\paragraph{At ``insert the source and collect terms''.}
Take a periodic thin mask, whose diffraction amplitudes $m_f$ do not depend on the illumination direction, and scalar imaging. The source is a freeform map of $S$ mutually incoherent pixels at spatial frequencies $s$, with weights $w_s\ge 0$ and $\sum_s w_s=1$. The pupil function is $P$, and lengths are measured at the wafer. Pixel $s$ sends order $f$ through the pupil at $f+s$, so its field is
\begin{equation}
E_s(x)=e^{2\pi i s\cdot x}\sum_f P(f+s)\,m_f\,e^{2\pi i f\cdot x}.
\end{equation}
The prefactor drops out of $|E_s|^2$. Define the vector $p_s$ by $(p_s)_f=P(f+s)$, and let $f$ run over the finite set of orders that at least one lit pixel gets through the pupil. This set is the band. Adding intensities gives
\begin{equation}
I(x)=\sum_{f,g}T_{fg}\,m_f m_g^*\,e^{2\pi i(f-g)\cdot x},\qquad
T=\sum_s w_s\,p_s p_s^\dagger .
\end{equation}
The matrix $T$ is the transmission cross coefficient (TCC).

\paragraph{At ``the eigenvalues are non-negative''.}
For any vector $u$,
\begin{equation}
u^\dagger T u=\sum_s w_s\,|p_s^\dagger u|^2\ge 0 .
\end{equation}
Thus $T$ is Hermitian and positive semidefinite, whatever phase the pupil function carries. With orthonormal eigenvectors $\phi_k$ and eigenvalues $\ell_1\ge\ell_2\ge\dots\ge 0$,
\begin{equation}
I(x)=\sum_k \ell_k\,|a_k(x)|^2,\qquad
a_k(x)=\sum_f \phi_k(f)\,m_f\,e^{2\pi i f\cdot x}.
\end{equation}
Each $a_k$ is the mask convolved with a kernel whose spectrum is $\phi_k$: one coherent system.

\paragraph{At ``the rank is at most the number of source points''.}
$T$ is a sum of $S$ matrices of rank one or zero, so its rank is at most $S$. It is also at most the number of orders in the band. For vector imaging with $J$ incoherent polarisation states per pixel and $C$ field components at the wafer, each combination contributes one such matrix, and the first limit becomes $SJC$.

\paragraph{At ``truncate after $K$ kernels''.}
Put $v_f(x)=m_f e^{2\pi i f\cdot x}$. Position enters through phases alone, so $\|v(x)\|^2=\sum_f|m_f|^2$ at every $x$. The vectors $\phi_k^*$ form an orthonormal basis too, hence $\sum_k|a_k(x)|^2=\sum_f|m_f|^2$. Therefore
\begin{equation}
0\le I(x)-I_K(x)=\sum_{k>K}\ell_k|a_k(x)|^2\le \ell_{K+1}\sum_{f}|m_f|^2 .
\end{equation}
The left inequality says that truncation never overestimates the intensity. The right one is uniform in $x$ because the norm is.

\paragraph{A model with two pixels and three orders.}
Let the wavelength be 13.5 nm, the numerical aperture 0.33 and the grating pitch $p=$ 28 nm. In units of aperture over wavelength, the orders are spaced by $q=$ 1.46. Light two pixels of weight $1/2$ on the $x$ axis, at $\pm\sigma$ with $\sigma=$ 0.7, and set $P=1$ inside the unit circle and $0$ outside. Since $1<q<2$ and $q-1<\sigma<1$, the pixel at $+\sigma$ passes orders $0$ and $-1$, and its partner passes $0$ and $+1$. In the sequence $(-1,0,+1)$ the pupil vectors are $(1,1,0)$ and $(0,1,1)$, so
\begin{equation}
T=\frac12\begin{pmatrix}1&1&0\\1&2&1\\0&1&1\end{pmatrix},\qquad
\ell_1=\frac32,\quad \ell_2=\frac12,\quad \ell_3=0,
\end{equation}
\begin{equation}
\phi_1=\frac{(1,2,1)}{\sqrt6},\qquad
\phi_2=\frac{(1,0,-1)}{\sqrt2},\qquad
\phi_3=\frac{(1,-1,1)}{\sqrt3}.
\end{equation}
Three orders and two pixels give rank two, so the source-point limit is reached. The eigenvalues add up to $2$, the mean number of orders passed per pixel, although the source weights add up to $1$.

\paragraph{The image, kernel by kernel.}
For a mask with real $m_0$ and real $m_{-1}=m_1$, and with $\theta=2\pi x/p$, the two coherent systems give
\begin{equation}
I=\underbrace{(m_0+m_1\cos\theta)^2}_{\ell_1|a_1|^2}
+\underbrace{m_1^2\sin^2\theta}_{\ell_2|a_2|^2}
=m_0^2+m_1^2+2m_0m_1\cos\theta .
\end{equation}
The last form is also the direct sum over the two pixels. Keeping $K=1$ loses $m_1^2\sin^2\theta$, which is largest at $x=\pm p/4$. The general bound reads $\tfrac12(m_0^2+2m_1^2)$, and it exceeds the largest loss by $m_0^2/2$.

\paragraph{Numbers for two masks.}
The binary mask has amplitude $1$ for $|x|<p/4$ and $0$ in the rest of the period, so $m_0=1/2$ and $m_1=1/\pi$. The phase mask has $+1$ and $-1$ in the same places, so $m_0=0$ and $m_1=2/\pi$. Intensities are in units of the clear field, $m_0=1$ with all other orders zero.

\begin{center}
\begin{tabular}{lcc}
 & binary & phase \\ \hline
$I(p/4)$, both kernels & 0.351 & 0.405 \\
$I_1(p/4)$, first kernel & 0.250 & 0 \\
largest loss & 0.101 & 0.405 \\
bound $\ell_2\sum_f|m_f|^2$ & 0.226 & 0.405
\end{tabular}
\end{center}

The phase mask attains the bound, so no smaller constant than $\ell_2$ can hold for all masks in this model. The same is true in general: the spectrum $m_f=\phi_{K+1}^*(f)$ makes $a_{K+1}(0)=1$ and all other $a_k(0)=0$, which gives equality at $x=0$.

\paragraph{At ``the remaining kernels are a small correction''.}
The first kernel carries $\ell_1/(\ell_1+\ell_2)=3/4$ of the trace. For the phase mask the full image is nevertheless uniform, $I=m_1^2$, while the truncated one is $m_1^2\cos^2\theta$, with fringes that reach zero. The trace fraction does not limit the relative error at a point; the bound limits the absolute error.

For the binary mask, put the resist threshold at $I(p/4)$. The full image then has a bright width of $p/2=$ 14 nm. The first kernel alone gives
\begin{equation}
W_1=\frac{p}{\pi}\arccos\frac{\sqrt{m_0^2+m_1^2}-m_0}{m_1},
\end{equation}
which is 11.4 nm. The lost intensity narrows the bright line by 2.63 nm at fixed threshold.

The truncated image touches the full one at the centre of the bright line and at the centre of the dark one, and lies below it everywhere else. The curves show $I_1$ and $I$ for the binary mask over one period, with the pitch fixed at 28 nm and two source pixels of equal weight. At the resist threshold, the horizontal line, both edges of the bright line move inwards when the second kernel is dropped.

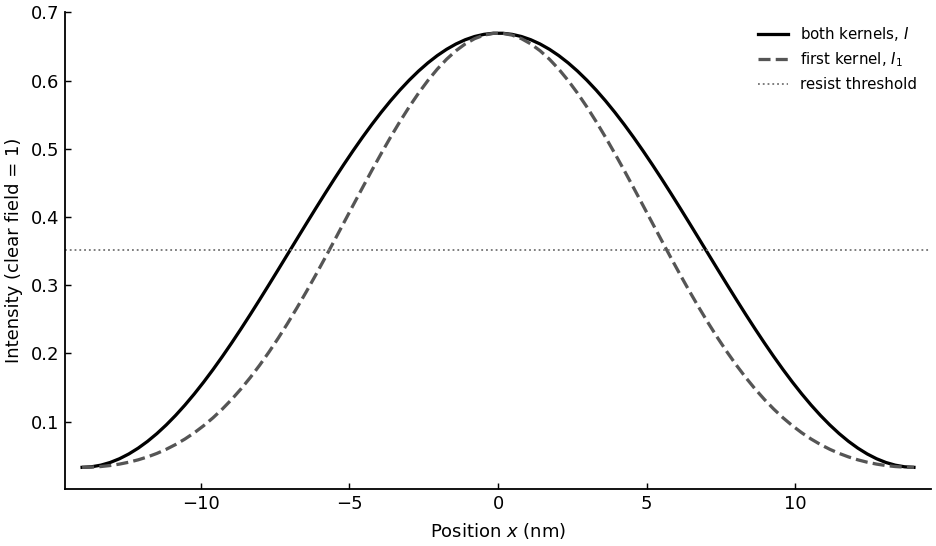

\paragraph{At ``why not just drop source pixels?''}
The sum over pixels is itself a sum of coherent systems, with pupil vectors that overlap. Dropping one pixel, without rescaling the other, removes $\tfrac12 p_sp_s^\dagger$, whose largest eigenvalue is $\tfrac12\|p_s\|^2=1$. The worst-case loss per unit $\sum_f|m_f|^2$ is thus twice that of dropping $\phi_2$, for the same number of systems kept.

\paragraph{More pixels, unequal weights.}
Any further pixel on the $x$ axis with $q-1<|\sigma|<1$ repeats one of the two pupil vectors. A freeform map made of such pixels therefore has rank at most two, however large $S$ is. If the pixels at positive $\sigma$ have total weight $w$, the non-trivial eigenvalues are
\begin{equation}
\ell_{1,2}=1\pm\sqrt{1-3w(1-w)} .
\end{equation}
Since $w(1-w)\le 1/4$, the balanced source has the largest $\ell_2$. At $w=$ 0.8 it is 0.279, and the bound for the binary mask falls to 0.126. The full image of a mask with real $m_0$ and real $m_{-1}=m_1$ does not depend on $w$, because both sides produce the same intensity. The split into kernels, and with it the truncation bound, does.